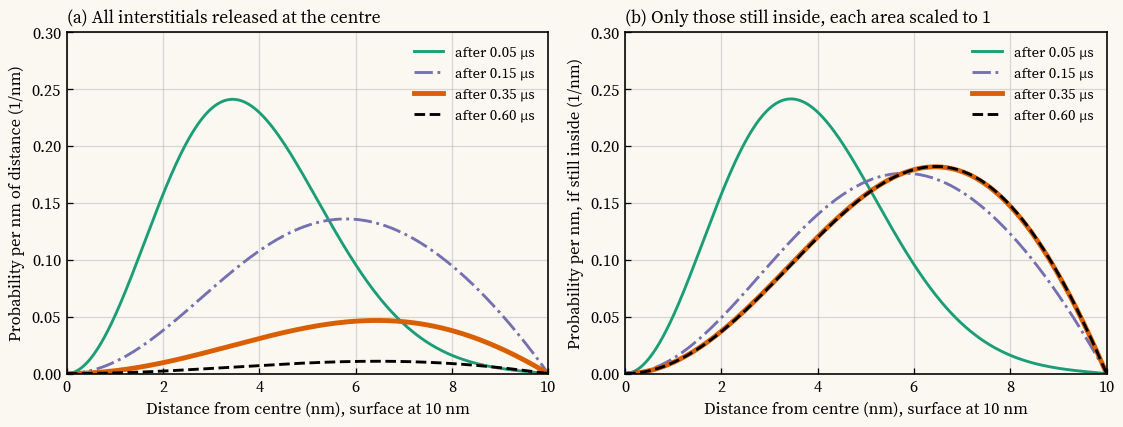

The curves show where a silicon self-interstitial may be at 800 °C, calculated as continuous diffusion with a rough literature-style diffusivity. It starts at the centre of an imaginary sphere inside the crystal, and it counts as gone once it reaches the surface. Figures of this type are best read in five steps.

**1. The ends of a curve.** Follow the dash-dotted curve in (a). It leaves the left end flat but meets the right end at a slope. The height is probability per nm of distance, that is, the concentration $c$ times the shell area $4\pi r^2$. At the centre the area vanishes while $c$ stays finite, which gives a parabola. At the surface $c$ itself falls to zero, because arrivals are removed.

**2. The area.** The area under a curve in (a) is the fraction still inside. Panel (b) divides each curve by that area, so the height in (a) over the height in (b) returns the fraction. For the dash-dotted peaks this is $0.136/0.176 \approx 0.77$. Do the same for the thick orange curve to find how few remain at 0.35 µs.

**3. Spreading or loss.** From 0.05 to 0.15 µs the peak in (a) drops by over 40 %, yet only about 23 % of the interstitials have left by then. The rest of the drop is spreading. Peak height alone therefore doesn't count survivors while the shape is changing.

**4. The shape that stays.** Now compare the last two times in (b). Each interstitial still wanders, but the distribution of the survivors has settled, and the release at the centre has been forgotten.

The right-hand edge shows what follows. The escape rate per survivor is the diffusivity $D$ times the steepness of the curve in (b) at 10 nm. The teal curve arrives almost flat, so hardly anything is leaving yet. The orange and black curves arrive equally steeply, so the rate has become constant and the decay exponential.

**5. The rate, and from it the diffusivity.** With the shape fixed, peak heights do count survivors. Read the orange and black peaks in (a): their ratio is about 4.3, over an interval of 0.25 µs. The escape rate is then

$$k \approx \frac{\ln 4.3}{0.25\ \text{µs}} \approx 5.8\ \text{µs}^{-1}.$$

The settled shape in (b) is proportional to $r\sin(\pi r/R)$, with $R$ the sphere's radius, and it decays at the rate $k=\pi^2D/R^2$. Hence

$$D \approx \frac{5.8 \times 100}{9.87} \approx 59\ \text{nm}^2/\text{µs}.$$

Two peak heights have given the diffusivity, without any need to know where in the sphere the interstitials began. A different starting point would change the early curves and the number of late survivors, but not their final shape or $k$.